\section*{Deep-depletion capacitance of a p-type MIS capacitor}

\subsection*{Result}

A metal-insulator-semiconductor capacitor has an insulator capacitance $C_{\mathrm{ox}}$ per area and a p-type semiconductor with uniform acceptor density $N_A$ and permittivity $\varepsilon_s$. The gate voltage $V_G$ is measured against the back contact, and $V_{\mathrm{FB}}$ is its value at flat bands. For $V_G\ge V_{\mathrm{FB}}$ and without inversion charge, the small-signal capacitance $C$ per area is
\begin{equation}
\frac{C}{C_{\mathrm{ox}}}=\left[1+\frac{V_G-V_{\mathrm{FB}}}{V_0}\right]^{-1/2},
\qquad
V_0=\frac{q\,\varepsilon_s N_A}{2C_{\mathrm{ox}}^2}.
\label{eq:main}
\end{equation}
Here $q>0$ is the elementary charge. Squaring and inverting gives a straight line in $V_G$:
\begin{equation}
\frac{1}{C^2}=\frac{1}{C_{\mathrm{ox}}^2}+\frac{2\,(V_G-V_{\mathrm{FB}})}{q\,\varepsilon_s N_A}.
\label{eq:line}
\end{equation}
The slope gives $N_A$, and the point where the line reaches $1/C_{\mathrm{ox}}^2$ gives $V_{\mathrm{FB}}$.

The premises are these.
\begin{enumerate}
\item The semiconductor consists of a depletion layer $0<x<w$, with $x=0$ at the insulator, and a neutral bulk $x>w$. In the layer every acceptor is ionised and there are no mobile carriers.
\item Charges in the insulator and at its interface stay constant during the sweep and the small signal.
\item The layer edge follows both the sweep and the small signal, and no voltage drops across the neutral bulk or the back contact.
\end{enumerate}

\subsection*{Problem}

Two p-type silicon capacitors, A and B, are swept from flat bands into deep depletion at $T=77\,\mathrm{K}$. Both have an oxide of thickness $t_{\mathrm{ox}}=50\,\mathrm{nm}$ with an assumed relative permittivity of $3.9$, and a gate area $S=0.1\,\mathrm{mm^2}$. The static dielectric constant of silicon is $11.7$ at $300\,\mathrm{K}$ (compiled value, Ioffe Institute); the model assumes the same value at $77\,\mathrm{K}$.

Capacitor A has $N_A=10^{16}\,\mathrm{cm^{-3}}$ and $V_{\mathrm{FB}}=-0.8\,\mathrm{V}$. Capacitor B has unknown $N_A$ and $V_{\mathrm{FB}}$, and gives these readings of the total capacitance $C_m=SC$:
\begin{center}
\begin{tabular}{lccc}
$V_G$ (V) & 1 & 2.5 & 4\\
$C_m$ (pF) & 30.0 & 22.3 & 18.5
\end{tabular}
\end{center}
Each reading is correct to within $\pm0.1\,\mathrm{pF}$.

\begin{enumerate}
\item[(a)] Find the depletion width, the band bending and the capacitance of A at $V_G=5\,\mathrm{V}$, and compare them with the values at $1\,\mathrm{V}$ and $3\,\mathrm{V}$.
\item[(b)] Generation supplies electrons to the interface of A at an assumed constant current density $J_g=1\,\mathrm{pA\,cm^{-2}}$. How long does it take until the capacitance at $V_G=5\,\mathrm{V}$ exceeds the result of (a) by a fraction $0.01$? How large is the excess after a sweep of $10\,\mathrm{s}$?
\item[(c)] Bound the hole charge that the depletion approximation leaves out of the layer in (a), by evaluating the hole density on the depletion potential.
\item[(d)] Find $N_A$ and $V_{\mathrm{FB}}$ of B from its first and last readings, and test the straight line with the middle one.
\end{enumerate}

\subsection*{Solution: derivation of the formula}

\paragraph{Potential in the layer.}
Let $\psi(x)$ be the electrostatic potential relative to the neutral bulk. The charge density in the layer is $-qN_A$, so Poisson's equation reads
\begin{equation}
\frac{d^2\psi}{dx^2}=\frac{qN_A}{\varepsilon_s},\qquad 0<x<w.
\end{equation}
The potential and the field vanish at the edge of the neutral bulk: $\psi(w)=0$ and $\psi'(w)=0$. Two integrations from the edge give
\begin{equation}
\psi(x)=\frac{qN_A}{2\varepsilon_s}(w-x)^2,
\qquad
\psi_s=\psi(0)=\frac{qN_Aw^2}{2\varepsilon_s}.
\label{eq:psi}
\end{equation}
The band bending is $q\psi_s$, and the semiconductor charge per area is $Q_s=-qN_Aw$.

\paragraph{Voltage balance.}
At flat bands $\psi_s=0$ and $Q_s=0$. A semiconductor charge $Q_s$ is balanced by an additional gate charge $-Q_s$, because the other charges are constant. This pair of charges adds the voltage $-Q_s/C_{\mathrm{ox}}$ across the insulator. With $U=V_G-V_{\mathrm{FB}}$,
\begin{equation}
U=\psi_s-\frac{Q_s}{C_{\mathrm{ox}}}
=\frac{qN_Aw^2}{2\varepsilon_s}+\frac{qN_Aw}{C_{\mathrm{ox}}}.
\label{eq:balance}
\end{equation}
The dimensionless width $u=C_{\mathrm{ox}}w/\varepsilon_s$ turns this into
\begin{equation}
U=V_0\,(u^2+2u),
\qquad\text{hence}\qquad
(1+u)^2=1+\frac{U}{V_0}.
\label{eq:square}
\end{equation}
Since $w\ge0$, the positive root applies:
\begin{equation}
w=\frac{\varepsilon_s}{C_{\mathrm{ox}}}\left(\sqrt{1+\frac{U}{V_0}}-1\right).
\label{eq:w}
\end{equation}

\paragraph{Capacitance.}
A small change $dw$ changes the gate charge by $dQ_G=qN_A\,dw$. By \eqref{eq:balance} it changes the gate voltage by
\begin{equation}
dV_G=qN_A\left(\frac{w}{\varepsilon_s}+\frac{1}{C_{\mathrm{ox}}}\right)dw.
\end{equation}
The capacitance $C=dQ_G/dV_G$ therefore obeys
\begin{equation}
\frac1C=\frac{1}{C_{\mathrm{ox}}}+\frac{w}{\varepsilon_s}
=\frac{1+u}{C_{\mathrm{ox}}}.
\label{eq:series}
\end{equation}
Inserting $1+u$ from \eqref{eq:square} gives \eqref{eq:main}, and its inverse square is \eqref{eq:line}. The derivation uses the ionised acceptors of the layer and the neutrality of the bulk. The fraction of acceptors that is ionised in the bulk does not enter.

\subsection*{Solution: numbers}

\paragraph{(a) Capacitor A.}
With $\varepsilon_0=8.854\,\mathrm{pF\,m^{-1}}$, the permittivity of the semiconductor and the capacitance of the insulator are
\begin{align}
\varepsilon_s&=11.7\,\varepsilon_0=1.036\,\mathrm{pF\,cm^{-1}},\\
C_{\mathrm{ox}}&=\frac{3.9\,\varepsilon_0}{50\,\mathrm{nm}}
=69.06\,\mathrm{nF\,cm^{-2}}.
\end{align}
The total insulator capacitance is $SC_{\mathrm{ox}}=69.06\,\mathrm{pF}$. The acceptor charge density has the magnitude $qN_A=1.602\,\mathrm{mC\,cm^{-3}}$, so
\begin{equation}
V_0=\frac{(1.602\,\mathrm{mC\,cm^{-3}})
(1.036\,\mathrm{pF\,cm^{-1}})}
{2\,(69.06\,\mathrm{nF\,cm^{-2}})^2}
=0.1740\,\mathrm{V}.
\end{equation}
The unit follows from $\mathrm{C/F=V}$. The voltage beyond flat bands is
\begin{equation}
U=5\,\mathrm{V}-(-0.8\,\mathrm{V})=5.80\,\mathrm{V},
\end{equation}
and thus $1+U/V_0=34.33$. The length $\varepsilon_s/C_{\mathrm{ox}}$ is $150.0\,\mathrm{nm}$, and \eqref{eq:w} gives
\begin{equation}
w=(150.0\,\mathrm{nm})\left(\sqrt{34.33}-1\right)
=729\,\mathrm{nm}.
\end{equation}
The voltage divides into
\begin{align}
\psi_s&=\frac{qN_Aw^2}{2\varepsilon_s}=4.11\,\mathrm{V},\\
\frac{qN_Aw}{C_{\mathrm{ox}}}&=1.69\,\mathrm{V}.
\end{align}
The band bending is therefore $q\psi_s=4.11\,\mathrm{eV}$. The two voltages add up to $U$, as \eqref{eq:balance} requires. The capacitance follows from \eqref{eq:main}:
\begin{equation}
C_m=\frac{SC_{\mathrm{ox}}}{\sqrt{1+U/V_0}}
=\frac{69.06\,\mathrm{pF}}{\sqrt{34.33}}
=11.8\,\mathrm{pF}.
\end{equation}
The same formulas at the other gate voltages complete the table.
\begin{center}
\begin{tabular}{ccccc}
$V_G$ (V) & $w$ (nm) & $\psi_s$ (V) & $C_m$ (pF) & $(C_{\mathrm{ox}}/C)^2$\\
\hline
1 & 355 & 0.976 & 20.5 & 11.35\\
3 & 567 & 2.48 & 14.5 & 22.84\\
5 & 729 & 4.11 & 11.8 & 34.33
\end{tabular}
\end{center}
The last column rises by $11.49$ in each step of $2\,\mathrm{V}$. This is the straight line of \eqref{eq:line}, multiplied by $C_{\mathrm{ox}}^2$.

\paragraph{(b) Effect of generation.}
Let generated electrons form a thin sheet at the interface with charge $-Q_n$ per area, where $Q_n\ge0$. The sheet charge is taken as constant during one period of the small signal. The semiconductor charge becomes $Q_s=-(qN_Aw+Q_n)$, while \eqref{eq:psi} still holds inside the layer. The voltage balance changes to
\begin{equation}
U=V_0(u^2+2u)+\frac{Q_n}{C_{\mathrm{ox}}}.
\end{equation}
Because $Q_n$ is constant during the signal, $dQ_G=qN_A\,dw$ and \eqref{eq:series} remain valid. The capacitance with the sheet charge is therefore
\begin{equation}
C_n=C_{\mathrm{ox}}\left[1+\frac{U-Q_n/C_{\mathrm{ox}}}{V_0}\right]^{-1/2},
\qquad 0\le Q_n\le C_{\mathrm{ox}}U.
\label{eq:gen}
\end{equation}
The electrons take over part of the charge that balances the gate, the layer becomes narrower, and the capacitance rises. Setting $C_n=(1+r)C$, with $C$ from \eqref{eq:main}, gives
\begin{equation}
Q_n=C_{\mathrm{ox}}(U+V_0)\left[1-\frac{1}{(1+r)^2}\right].
\end{equation}
With $Q_n=J_gt$ and $r=0.01$, the required charge and time are
\begin{align}
Q_n&=(69.06\,\mathrm{nF\,cm^{-2}})
(5.974\,\mathrm{V})
\left[1-\frac{1}{(1+0.01)^2}\right]\nonumber\\
&=8.13\,\mathrm{nC\,cm^{-2}},\\
t&=\frac{8.13\,\mathrm{nC\,cm^{-2}}}{1\,\mathrm{pA\,cm^{-2}}}
=8130\,\mathrm{s}.
\end{align}
The sweep lasts $10\,\mathrm{s}$, which is less than one hundredth of this time. At its end, \eqref{eq:gen} gives the relative excess
\begin{equation}
\frac{C_n}{C}-1=\left[1-\frac{J_gt}{C_{\mathrm{ox}}(U+V_0)}\right]^{-1/2}-1
=1.21 \times 10^{-5}.
\end{equation}
For the assumed $J_g$, this is the change of the capacitance in (a) caused by generation.

\paragraph{(c) Holes left out of the layer.}
Let the holes be nondegenerate and in equilibrium with the bulk, where their density is $p_b$. On the depletion potential their density is $p=p_b\exp(-q\psi/k_BT)$. At the distance $y=w-x$ from the layer edge, \eqref{eq:psi} gives
\begin{equation}
p=p_b\,e^{-y^2/\lambda^2},
\qquad
\lambda=\sqrt{\frac{2\varepsilon_sk_BT}{q^2N_A}}.
\end{equation}
At $77\,\mathrm{K}$ the thermal voltage is $k_BT/q=6.64\,\mathrm{mV}$, and
\begin{equation}
\lambda=\sqrt{\frac{2\,(1.036\,\mathrm{pF\,cm^{-1}})
(6.64\,\mathrm{mV})}
{1.602\,\mathrm{mC\,cm^{-3}}}}
=29.3\,\mathrm{nm}.
\end{equation}
In a neutral bulk without donors and with no electrons, $p_b$ equals the density of ionised acceptors, so $p_b\le N_A$. Extending the integral over the layer to infinity can increase it, since the integrand is positive. The ratio of the hole charge to the depletion charge therefore obeys
\begin{equation}
\frac{q\int_0^w p\,dy}{qN_Aw}
\le\frac1w\int_0^\infty e^{-y^2/\lambda^2}\,dy
=\frac{\sqrt\pi}{2}\,\frac{\lambda}{w}
=0.0356.
\end{equation}
The bound applies to holes evaluated on the depletion potential, and it varies as $1/w$. It becomes smaller as the sweep goes deeper into depletion.

\paragraph{(d) Capacitor B.}
Define $Y=(SC_{\mathrm{ox}}/C_m)^2$. Then \eqref{eq:line} reads
\begin{equation}
Y=1+\frac{V_G-V_{\mathrm{FB}}}{V_0}.
\end{equation}
The first and last readings, at $V_1=1\,\mathrm{V}$ and $V_2=4\,\mathrm{V}$, give
\begin{align}
Y_1&=\left(\frac{69.06\,\mathrm{pF}}{30.0\,\mathrm{pF}}\right)^2=5.300,\\
Y_2&=\left(\frac{69.06\,\mathrm{pF}}{18.5\,\mathrm{pF}}\right)^2=13.94.
\end{align}
The inverse slope is
\begin{equation}
V_0=\frac{V_2-V_1}{Y_2-Y_1}
=\frac{3\,\mathrm{V}}{8.637}
=0.3474\,\mathrm{V}.
\end{equation}
The definition of $V_0$ then yields the acceptor density:
\begin{align}
N_A&=\frac{2C_{\mathrm{ox}}^2V_0}{q\,\varepsilon_s}
=\frac{2\,(69.06\,\mathrm{nF\,cm^{-2}})^2(0.3474\,\mathrm{V})}
{(1.602 \times 10^{-19}\,\mathrm{C})(1.036\,\mathrm{pF\,cm^{-1}})}\nonumber\\
&=2.00 \times 10^{16}\,\mathrm{cm^{-3}}.
\end{align}
The flat-band voltage follows from the first reading:
\begin{align}
V_{\mathrm{FB}}&=V_1-V_0(Y_1-1)\nonumber\\
&=1\,\mathrm{V}-(0.3474\,\mathrm{V})(5.300-1)
=-0.494\,\mathrm{V}.
\end{align}

At the middle gate voltage of $2.5\,\mathrm{V}$ the line predicts
\begin{equation}
C_m=\frac{SC_{\mathrm{ox}}}{\sqrt{1+(V_G-V_{\mathrm{FB}})/V_0}}
=22.27\,\mathrm{pF}.
\end{equation}
This differs from the reading of $22.3\,\mathrm{pF}$ by less than the stated error of $0.1\,\mathrm{pF}$. The three readings are thus consistent with a uniform acceptor density.

The readings of B follow a straight line that rises less steeply than the line of A, and each line reaches 1 at its own flat-band voltage. Plotted is $(C_{\mathrm{ox}}/C)^2$ against $V_G$ for A with $N_A=10^{16}\,\mathrm{cm^{-3}}$ and for B with the fitted $N_A=2.00 \times 10^{16}\,\mathrm{cm^{-3}}$, both with $t_{\mathrm{ox}}=50\,\mathrm{nm}$. The short piece of B's line below 1 is only its geometric extension, since \eqref{eq:main} holds for $V_G\ge V_{\mathrm{FB}}$.

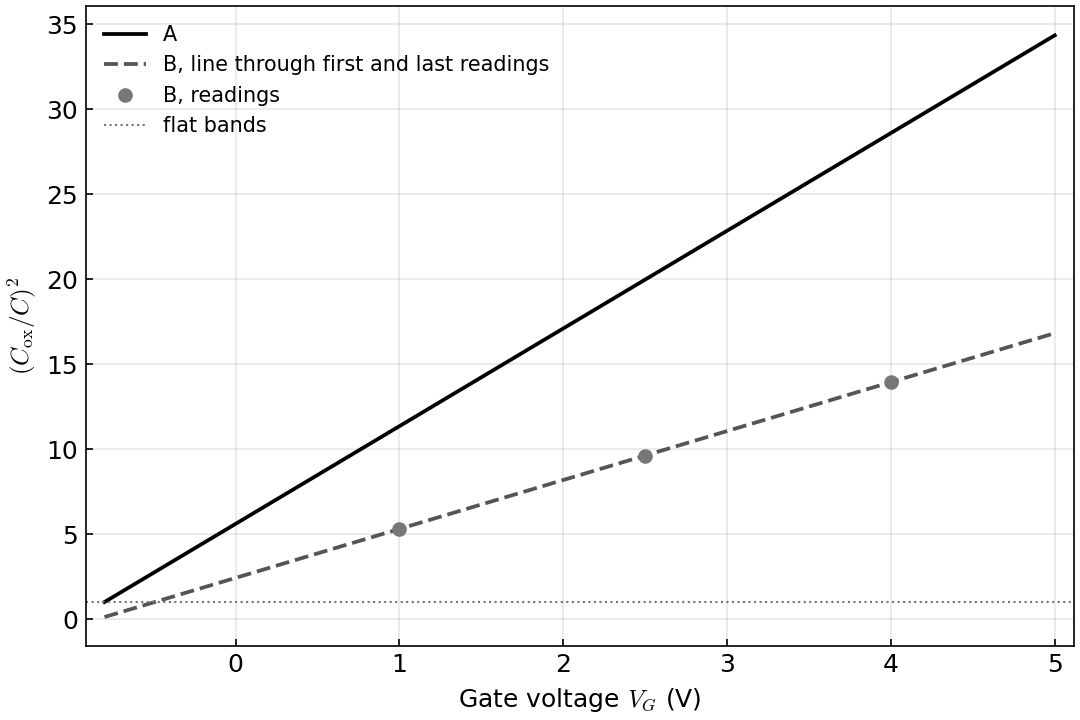

Since $C_{\mathrm{ox}}$ cancels in the slope of $1/C_m^2$, the density can also be written as
\begin{equation}
N_A=\frac{2\,(V_2-V_1)}{q\,\varepsilon_sS^2\left(C_{m,2}^{-2}-C_{m,1}^{-2}\right)}.
\label{eq:NA}
\end{equation}
The oxide thickness and its assumed permittivity therefore affect $V_{\mathrm{FB}}$ but not $N_A$. The density in \eqref{eq:NA} increases with $C_{m,2}$ and decreases with $C_{m,1}$. Its extreme values occur when the two reading errors have opposite signs. With the voltages, $S$ and $\varepsilon_s$ held fixed, the first and last readings confine it to
\begin{equation}
1.95 \times 10^{16}\,\mathrm{cm^{-3}}\le N_A\le 2.04 \times 10^{16}\,\mathrm{cm^{-3}}.
\end{equation}
An error in the area enters squared: if the area used is $(1+a)$ times the true one, \eqref{eq:NA} returns the true density divided by $(1+a)^2$.